# Spin and orbital moments of Gd³⁺ from its M₄,₅ dichroism

## Problem

A model gate-oxide film holds Gd³⁺ ions with the assumed configuration 4f⁷, so that the number of 4f holes is $n_h$ = 7. X-ray absorption is integrated over energy at the M₅ edge (core level 3d$_{5/2}$) and the M₄ edge (3d$_{3/2}$). The readings below are made for this exercise and rounded as data are. The absorption is normalised to a pure number, so the areas are in eV.

- $D_5=\int_{M_5}(\mu_+-\mu_-)\,dE$: 4.86 ± 0.10 eV
- $D_4=\int_{M_4}(\mu_+-\mu_-)\,dE$: −4.74 ± 0.12 eV
- $A=\int_{M_4+M_5}(\mu_++\mu_-+\mu_0)\,dE$: 42.0 ± 0.80 eV

The uncertainties are independent standard errors and include the rounding.

Infer $\langle S_z\rangle$, $\langle L_z\rangle$ and their ratio, taking $\langle T_z\rangle=0$. Derive the errors of all three.

**Conventions.** The subscript of $\mu_\nu$ is the change $\nu=+1,0,-1$ of the orbital quantum number $m$ along $z$ on absorption. Expectation values refer to the 4f electrons of one ion, in units of $\hbar$. The magnetic dipole operator is $T_z=\sum_i[\mathbf s_i-3\hat{\mathbf r}_i(\hat{\mathbf r}_i\cdot\mathbf s_i)]_z$.

**Premises.** The 3d shell is full in the ground state, and electric dipole transitions from 3d to 4f are counted. Each edge contains all final states with its own core-hole $j$. The radial integral and the photon-energy factor are common to both edges. The hole density matrix is diagonal in $m$ and the spin projection $s=\pm\tfrac12$, with populations $n_{ms}$.

## Solution

### 1. Intensity from one hole

A hole $(m,s)$ is filled from the 3d orbital $m'=m-\nu$ with the same spin. The squared Clebsch–Gordan coefficients give the relative strengths

$$w_\pm=\frac{(2\pm m)(3\pm m)}{30},\qquad w_0=\frac{9-m^2}{15},\qquad w_++w_0+w_-=1 .$$

The 3d state $(m',s)$ belongs to the two core levels with weights

$$f_{5/2}=\frac{3+2sm'}{5},\qquad f_{3/2}=\frac{2-2sm'}{5}.$$

Let $K$ be the common intensity factor. Since the strengths add up to 1 for each hole, $A=Kn_h$.

### 2. Orbital sum rule

Adding the edges removes the core weights, because $f_{5/2}+f_{3/2}=1$. One hole then contributes $K(w_+-w_-)=Km/3$ to $D_5+D_4$. A full shell has $\langle L_z\rangle=0$, so $\langle L_z\rangle=-\sum n_{ms}m$, and

$$\frac{D_5+D_4}{A}=-\frac{\langle L_z\rangle}{3n_h}.$$

### 3. Spin sum rule

The combination $D_5-\tfrac32D_4$ is chosen because

$$f_{5/2}-\tfrac32f_{3/2}=sm' .$$

One hole therefore contributes

$$Ks\,[w_+(m-1)-w_-(m+1)]=\frac{2Ks(2m^2-3)}{15}.$$

For an f orbital, $\langle\cos^2\theta\rangle=(23-2m^2)/45$. The diagonal element of $T_z$ is thus

$$s\,(1-3\langle\cos^2\theta\rangle)=\frac{s(2m^2-8)}{15}.$$

The full shell has zero spin and zero $\langle T_z\rangle$, so the electron values are minus the hole sums:

$$\langle S_z\rangle=-\sum n_{ms}s,\qquad \langle T_z\rangle=-\sum n_{ms}\frac{s(2m^2-8)}{15}.$$

Inserting these gives the Carra spin sum rule for the M₄,₅ edges:

$$\frac{D_5-\tfrac32D_4}{A}=-\frac{2}{3n_h}\bigl(\langle S_z\rangle+3\langle T_z\rangle\bigr).$$

If the populations do not depend on $m$, as in the 4f⁷ multiplet with $L=0$, then $\langle T_z\rangle=0$ because $\sum_{m=-3}^{3}(2m^2-8)=0$. The same populations give $\langle L_z\rangle=0$. Here $\langle L_z\rangle$ is left free, so that the data can test this value.

### 4. Inversion

With $\langle T_z\rangle=0$ and $N=D_5-\tfrac32D_4$,

$$\langle S_z\rangle=-\frac{3n_h}{2}\frac{N}{A},\qquad \langle L_z\rangle=-3n_h\frac{D_5+D_4}{A}.$$

The readings give $N$ = 12.0 eV and $D_5+D_4$ = 0.12 eV. Hence

- $\langle S_z\rangle$ = -2.99
- $\langle L_z\rangle$ = -0.06

Dividing the two rules cancels both $n_h$ and $A$:

$$\rho=\frac{\langle L_z\rangle}{\langle S_z\rangle}=\frac{4(D_5+D_4)}{2D_5-3D_4}.$$

Its value is 0.020. With $p=D_5$ and $q=D_5+D_4$ the ratio reads $\rho=4q/(5p-3q)$. For nonzero $\langle T_z\rangle$, the denominator $\langle S_z\rangle$ is replaced by $\langle S_z\rangle+3\langle T_z\rangle$.

**Check by substitution.** Solving the two sum rules for the readings gives

$$D_5=-\frac{A(4\langle S_z\rangle+3\langle L_z\rangle)}{15n_h},\qquad D_4=\frac{2A(2\langle S_z\rangle-\langle L_z\rangle)}{15n_h}.$$

The inferred moments return 4.86 eV and −4.74 eV, which are the readings.

### 5. Errors

Let $\delta_5,\delta_4,\delta_A$ be the standard errors of $D_5,D_4,A$. To first order, the variance of a result is the sum of the squared products of each partial derivative and its standard error. With $n_h$ fixed,

$$\delta_S^2=\left(\frac{3n_h}{2A}\right)^2\left[\delta_5^2+\frac94\delta_4^2+\frac{N^2}{A^2}\delta_A^2\right],$$

$$\delta_L^2=\left(\frac{3n_h}{A}\right)^2\left[\delta_5^2+\delta_4^2+\frac{(D_5+D_4)^2}{A^2}\delta_A^2\right].$$

These give $\delta_S$ = 0.08 and $\delta_L$ = 0.08. The total area $A$ supplies 55% of the variance of $\langle S_z\rangle$, more than the two dichroism areas together.

The standard errors $\delta_S$ and $\delta_L$ are plotted against $\delta_A$, with $D_5$ = 4.86 eV, $D_4$ = −4.74 eV, $A$ = 42.0 eV, $\delta_5$ = 0.10 eV, $\delta_4$ = 0.12 eV and $n_h$ = 7 held fixed. As $\delta_A$ grows, $\delta_S$ rises clearly, while $\delta_L$ stays almost constant because the sum $D_5+D_4$ that multiplies $\delta_A$ is small.

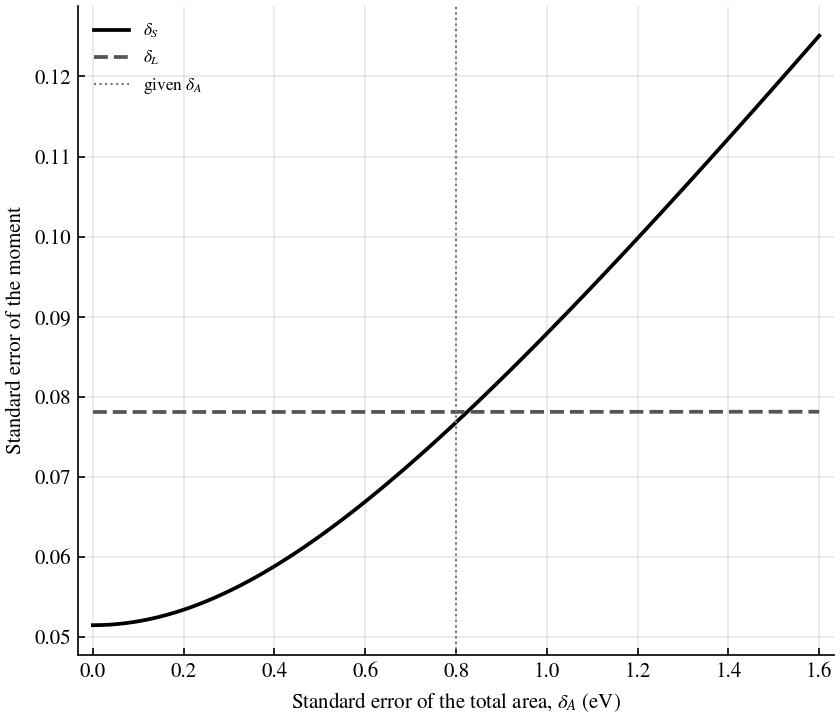

For the ratio, the readings are differentiated directly, because $\langle S_z\rangle$ and $\langle L_z\rangle$ share the error of $A$:

$$\frac{\partial\rho}{\partial D_5}=-\frac{20D_4}{(2D_5-3D_4)^2},\qquad \frac{\partial\rho}{\partial D_4}=\frac{20D_5}{(2D_5-3D_4)^2},$$

$$\delta_\rho=\frac{20\sqrt{D_4^2\delta_5^2+D_5^2\delta_4^2}}{(2D_5-3D_4)^2}.$$

The result is $\delta_\rho$ = 0.026, with no contribution from $A$.

Two premises carry through as follows.

- **Hole number.** Replacing $n_h$ by $n_h'$ multiplies both moments by $n_h'/n_h$ and leaves $\rho$ unchanged.
- **Dipole term.** If $\langle T_z\rangle=t$ instead of zero, the inferred spin changes by $-3t$. An independent standard error $\delta_T$ of this term adds $9\delta_T^2$ to $\delta_S^2$.

### 6. Answer

- $\langle S_z\rangle$ = -2.99 ± 0.08
- $\langle L_z\rangle$ = -0.06 ± 0.08
- $\langle L_z\rangle/\langle S_z\rangle$ = 0.020 ± 0.026

The orbital moment and the ratio both agree with zero within one standard error, as the multiplet with $L=0$ requires. The magnitude of the spin lies below the limit $7/2$ of seven parallel electrons.

The numbers of holes with spin up and down are $n_h/2\mp\langle S_z\rangle$, which gives 6.49 and 0.51. At fixed $n_h$ each has the standard error $\delta_S$. The negative $\langle S_z\rangle$ thus corresponds to holes mainly of spin up and electrons mainly of spin down along $z$.